\section*{Steady atomic circulation in a two-branch metal loop}

A wide and a narrow metal line run side by side between two junctions, $P$ and $Q$. A voltage across the junctions drives electrons through both lines, and the electric field and the electron wind push on the atoms. No atom can leave the loop. This guide derives the atomic flow that can persist in the steady state, first from a balance of potentials and then from vacancy hops. At each \textbf{Predict} prompt, cover the lines below and write down your answer before reading on.

\subsection*{1. The loop and its conventions}

Branch $i=1$ is the wide line and branch $i=2$ the narrow one. Each has length $L_i$, cross-section $A_i$ and a coordinate $x_i$ that runs from $P$ to $Q$. The conventions are these.
\begin{itemize}
\item The elementary charge $e$ is positive, and $V=\phi_P-\phi_Q$ is the voltage between the junctions.
\item The total electromigration force on an atom along the line is $Z_i eE_i$, with $E_i=-d\phi/dx_i$. A negative effective charge $Z_i$ means a force along the electron motion.
\item $N_i$ is the number of atoms per second that pass a cross-section of branch $i$, positive from $P$ to $Q$.
\item Stress $\sigma$ is positive in tension, and the atomic chemical potential is $\mu=\mu_0-\Omega\sigma$, with atomic volume $\Omega$ and the same $\mu_0$ in both lines.
\end{itemize}

The temperature $T$ is uniform, and the atomic mobility per unit volume is
\begin{equation}
M_i=\frac{D_i}{\Omega kT}.
\label{eq:M}
\end{equation}

\paragraph{Where unequal charges come from.} Let a line contain several parallel diffusion paths $p$, such as grain boundaries and the top interface. Write $D_{ip}$ for the diffusivity of a path times its share of the cross-section. If $\mu$ and $E_i$ are uniform across the section, the path flows add to
\begin{equation}
N_i=\frac{A_i}{\Omega kT}\sum_p D_{ip}\left(Z_p eE_i-\frac{d\mu}{dx_i}\right).
\label{eq:paths}
\end{equation}

\textbf{Predict.} Can this sum be written with one diffusivity and one charge? If so, is that charge a plain average?

It can, and the average is weighted by diffusivity:
\begin{equation}
D_i=\sum_p D_{ip},\qquad
Z_i=\frac{\sum_p D_{ip}Z_p}{D_i}.
\label{eq:average}
\end{equation}
Two lines of the same metal can therefore have different $Z_i$, because their paths carry different weights. Suppose that the wide line has grain boundaries (gb) and a top interface (int), while the narrow line has the interface alone. Both films have the same thickness $t$. An interface layer of thickness $\delta$ then fills the share $\delta w/(tw)=\delta/t$ of a line of width $w$, so it contributes the same $D_{\rm int}$ to both lines. Equation \eqref{eq:average} gives
\begin{equation}
Z_1-Z_2=\frac{D_{\rm gb}\,(Z_{\rm gb}-Z_{\rm int})}{D_{\rm gb}+D_{\rm int}}.
\label{eq:difference}
\end{equation}

\subsection*{2. Route A: potentials around the loop}

\paragraph{Step A1: the flow law.} With the averages \eqref{eq:average}, equation \eqref{eq:paths} becomes
\begin{equation}
N_i=A_iM_i\left(Z_i eE_i-\frac{d\mu}{dx_i}\right).
\label{eq:flow}
\end{equation}
The first term is the electromigration drive. The second is the backflow from high to low chemical potential, which is from compression to tension.

\textbf{Predict.} In the steady state, what can be said about $N_i$ along one branch?

No atoms accumulate in any slice, so $N_i$ has the same value at every $x_i$. It need not be zero, because a junction can pass atoms from one branch to the other.

\paragraph{Step A2: integrate along each branch.} Divide \eqref{eq:flow} by $A_iM_i$, which is constant along the branch, and integrate from $P$ to $Q$:
\begin{equation}
N_i r_i=Z_i eV-(\mu_Q-\mu_P),\qquad
r_i=\frac{L_i}{A_iM_i}.
\label{eq:branch}
\end{equation}
The quantity $r_i$ is the atomic resistance of the branch. The field entered through $\int_P^Q E_i\,dx_i=V$ alone, so it need not be uniform. At fixed $V$ the electrical resistivity sets the electric current in each branch, but it does not appear in \eqref{eq:branch}.

\textbf{Predict.} There are three unknowns: $N_1$, $N_2$ and $\mu_Q-\mu_P$. Equation \eqref{eq:branch} supplies two conditions. What is the third?

\paragraph{Step A3: balance the junctions.} Atoms neither enter nor leave the loop, and none accumulate at $P$. Hence
\begin{equation}
N_1+N_2=0.
\label{eq:node}
\end{equation}
Set $N_1=N$ and $N_2=-N$. The junction potentials $\mu_P$ and $\mu_Q$ are common to both branches, so they cancel when the second equation \eqref{eq:branch} is subtracted from the first:
\begin{equation}
N(r_1+r_2)=eV(Z_1-Z_2).
\end{equation}
The steady circulation is
\begin{equation}
\boxed{\,N=\frac{eV(Z_1-Z_2)}{\dfrac{L_1}{A_1M_1}+\dfrac{L_2}{A_2M_2}}\,}
\label{eq:result}
\end{equation}
and a positive $N$ runs from $P$ to $Q$ through the wide line and back through the narrow one.

\textbf{Predict.} The two lines have equal $Z$ but different lengths, resistivities and diffusivities. Does a circulation remain?

It does not. With one common $Z$, the electromigration work on an atom carried once around the loop is $Ze\oint E\,dl$. Kirchhoff's voltage law makes this integral zero. Differences in $r_i$ change the denominator of \eqref{eq:result}, but the numerator vanishes.

\paragraph{Step A4: the stress that remains.} Insert $N$ into \eqref{eq:branch} for branch 1 and use $\mu_Q-\mu_P=-\Omega(\sigma_Q-\sigma_P)$:
\begin{equation}
\sigma_Q-\sigma_P=-\frac{eV}{\Omega}\,
\frac{Z_1r_2+Z_2r_1}{r_1+r_2}.
\label{eq:stress}
\end{equation}
For $Z_1=Z_2=Z$ this reduces to $-ZeV/\Omega$. The circulation is then zero, but the stress difference is not.

\subsection*{3. Route B: vacancy hops around a ring}

The second route uses neither the flow law \eqref{eq:flow} nor stress. It counts vacancy hops, and the restoring effect comes from the vacancy numbers.

\paragraph{Step B1: set up the ring.} Cut the loop into slabs of spacing $d$, numbered $k=0,1,\dots,n$ from $P$ through branch 1 to $Q$ and back through branch 2. Slab $n$ is slab 0 again. Branch $i$ contains $n_i=L_i/d$ hops, so $n=n_1+n_2$. Slab $k$ holds on average $p_k$ vacancies, dilute enough to hop independently. A vacancy that hops from $k+1$ to $k$ moves one atom from $k$ to $k+1$.

At $V=0$ detailed balance holds: the hops across link $k$ occur at the same rate $g_k$ in both directions. Write $p_k=p_k^{0}u_k$, where $p_k^0$ is the equilibrium number.

Under voltage, the electromigration force does the work $Z_ke(\phi_k-\phi_{k+1})$ on an atom that moves from $k$ to $k+1$. Here $Z_k$ is the charge of the branch that contains the link. Define
\begin{equation}
\alpha_k=\frac{Z_ke(\phi_k-\phi_{k+1})}{kT},
\end{equation}
where $kT$ is the thermal energy. Let the drive multiply the forward atom rate by $e^{\alpha_k/2}$ and the backward one by $e^{-\alpha_k/2}$.

\textbf{Predict.} What is the net atom flow across link $k$? Watch which slab supplies the vacancy.

A forward atom move needs a vacancy in slab $k+1$, and a backward move needs one in slab $k$. Therefore
\begin{equation}
N=g_k\left(e^{\alpha_k/2}u_{k+1}-e^{-\alpha_k/2}u_k\right).
\label{eq:hop}
\end{equation}
In the steady state the $p_k$ are constant, so $N$ is the same for every link.

\paragraph{Step B2: solve the recursion.} Let $S_0=0$ and $S_{k+1}=S_k+\alpha_k$, and substitute $u_k=e^{-S_k}y_k$. Both terms of \eqref{eq:hop} then carry the same factor:
\begin{equation}
y_{k+1}-y_k=\frac{N}{g_k}\,e^{S_k+\alpha_k/2}.
\label{eq:difference-y}
\end{equation}

\textbf{Predict.} Sum this over the whole ring. What does the closure $u_n=u_0$ say about $y_n$?

With the total drive $\Theta=S_n$, closure gives $y_n=e^{\Theta}u_0$, while $y_0=u_0$. The sum of \eqref{eq:difference-y} yields
\begin{equation}
N=\frac{u_0\,(e^{\Theta}-1)}
{\displaystyle\sum_{k=0}^{n-1}\frac{e^{S_k+\alpha_k/2}}{g_k}}.
\label{eq:ring}
\end{equation}
The potential drops sum to $V$ along branch 1 and to $-V$ along branch 2, which is traversed from $Q$ to $P$. Hence
\begin{equation}
\Theta=\frac{eV(Z_1-Z_2)}{kT}.
\label{eq:theta}
\end{equation}
Equal charges give $\Theta=0$, and \eqref{eq:ring} gives $N=0$ at any $V$ within this hopping model.

\paragraph{Step B3: expand for small voltage.} Keep the total number of vacancies fixed. By \eqref{eq:difference-y} and \eqref{eq:ring}, each $y_k$ lies between $u_0$ and $e^\Theta u_0$. As $V\to0$ all $u_k$ therefore approach a common value, and the fixed total makes that value 1. To first order in $V$,
\begin{equation}
N=\frac{\Theta}{\sum_k 1/g_k}.
\label{eq:linear}
\end{equation}

\textbf{Predict.} The result must contain $M_i$ and not $g_k$. Which simple experiment on paper connects them?

Take a uniform line with $u_k=1$ throughout and a force $F$ on each atom. Each hop gains the work $Fd$, so \eqref{eq:hop} gives $N=2g_i\sinh[Fd/(2kT)]$, or $g_iFd/(kT)$ to first order in $F$. The mobility is defined by $N=A_iM_iF$, hence
\begin{equation}
g_i=\frac{A_iM_ikT}{d}.
\label{eq:g}
\end{equation}
Each branch has $L_i/d$ equal links, and the spacing cancels:
\begin{equation}
\sum_k\frac1{g_k}=\frac{1}{kT}
\left(\frac{L_1}{A_1M_1}+\frac{L_2}{A_2M_2}\right).
\label{eq:sum}
\end{equation}
Insert \eqref{eq:theta} and \eqref{eq:sum} into \eqref{eq:linear}. The thermal energy cancels and the boxed result \eqref{eq:result} returns, with the same sign.

\paragraph{Parallel paths in this route.} If a link has several paths with exchange rates $g_{kp}$ and drives $\alpha_{kp}$, the first-order flow is $\sum_p g_{kp}(\alpha_{kp}+u_{k+1}-u_k)$. The rates add, and the drives average with weights $g_{kp}$. By \eqref{eq:g} these weights are proportional to $D_{ip}$, so the branch charge is again \eqref{eq:average}.

\subsection*{4. What each route assumes}

\paragraph{Both routes} assume a uniform temperature, a steady voltage with a single-valued electric potential, one effective charge along each branch, and junctions that pass atoms between the branches but not out of the loop.

\paragraph{Route A} assumes that
\begin{itemize}
\item the flow is linear in the total force, as in \eqref{eq:flow};
\item $\mu$ is uniform across each section and has one value at each junction;
\item $M_i$ is constant along the branch and independent of stress.
\end{itemize}
It needs no hopping mechanism. Its voltage need not be small, as long as these premises hold. The relation $\mu=\mu_0-\Omega\sigma$ enters the stress \eqref{eq:stress} but not the circulation \eqref{eq:result}.

\paragraph{Route B} assumes that
\begin{itemize}
\item atoms move by exchange with dilute, independent vacancies between neighbouring slabs;
\item the rates obey detailed balance at $V=0$, and the work of the force changes them by the factors $e^{\pm\alpha_k/2}$;
\item the number of vacancies is conserved, and stress does not bias the hops;
\item $V$ is small enough for the first-order expansion.
\end{itemize}
It needs no continuum flow law.

\textbf{Predict.} Why do backflow by stress and backflow by vacancy numbers lead to the same $N$?

In each case the backflow derives from a quantity with one value at each point of the loop: $\mu$ in Route A and, to first order, $u_k$ in Route B. Its differences sum to zero around the loop. What remains is the electromigration work per circuit, divided by the total atomic resistance.

\subsection*{5. A model loop in numbers}

Take a model metal loop at $T=573$ K with $V=0.002$ V. Both lines are 200 nm thick. The wide line is 1000 nm wide and 60000 nm long, and the narrow line is 100 nm wide and 40000 nm long. The following transport parameters are assumed:
\begin{center}
\begin{tabular}{lc}
Assumed quantity & Value\\
\hline
$\Omega$ & 0.012 nm$^3$\\
$D_{\rm int}$, both lines & 10 nm$^2$/s\\
$D_{\rm gb}$, wide line & 30 nm$^2$/s\\
$Z_{\rm int}$ & $-1$\\
$Z_{\rm gb}$ & $-4$
\end{tabular}
\end{center}

\textbf{Predict.} Both charges are negative and $V$ is positive, so the force in each line points from $Q$ to $P$. In which line do atoms move against it?

Equation \eqref{eq:average} gives $Z_1=-3.25$ and $Z_2=-1$, and \eqref{eq:result} gives
\begin{equation}
N=-36.6\ \mathrm{s^{-1}}.
\end{equation}
The negative sign means that atoms move from $Q$ to $P$ through the wide line and return from $P$ to $Q$ through the narrow one. In the narrow line they move against their own electromigration force, pushed by the stress gradient. The total drive of Route B is $\Theta=-0.0911$.

The stress difference \eqref{eq:stress} is $\sigma_Q-\sigma_P=0.0846$ GPa. A line cut off from its partner has $N_i=0$, and \eqref{eq:branch} then gives $-Z_ieV/\Omega$: 0.0868 GPa for the wide line and 0.0267 GPa for the narrow one. The joined loop settles between these two values. The wide line cannot hold its larger stress difference, and the narrow line carries the return flow.

\textbf{Predict.} The narrow line is made twice as wide, with $V$ and all diffusivities unchanged. Does the circulation double?

Its atomic resistance $r_2$ halves, but $r_1$ stays. The circulation grows by the factor
\begin{equation}
\frac{r_1+r_2}{r_1+r_2/2}=1.93,
\end{equation}
which is below 2 because $r_1$ is positive. The narrow line supplies the fraction 0.964 of the original atomic resistance, so the factor comes close to 2.

The plot below shows $|N|$ from \eqref{eq:result} against the width of the narrow line, with $V=0.002$ V, the wide line kept at 1000 nm, and all lengths, diffusivities and charges unchanged; the straight line neglects $r_1$. The two nearly agree at the width of the model loop, but the full result bends away as $r_2$ falls and $r_1$ takes a larger share of the atomic resistance. When both lines are equally wide, the circulation is only 0.73 of the value on the straight line.

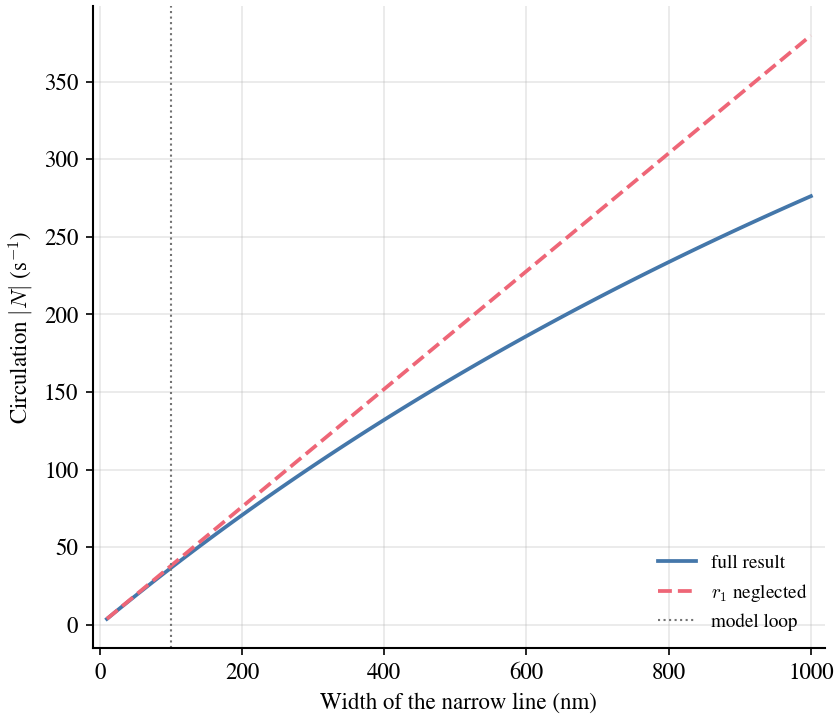

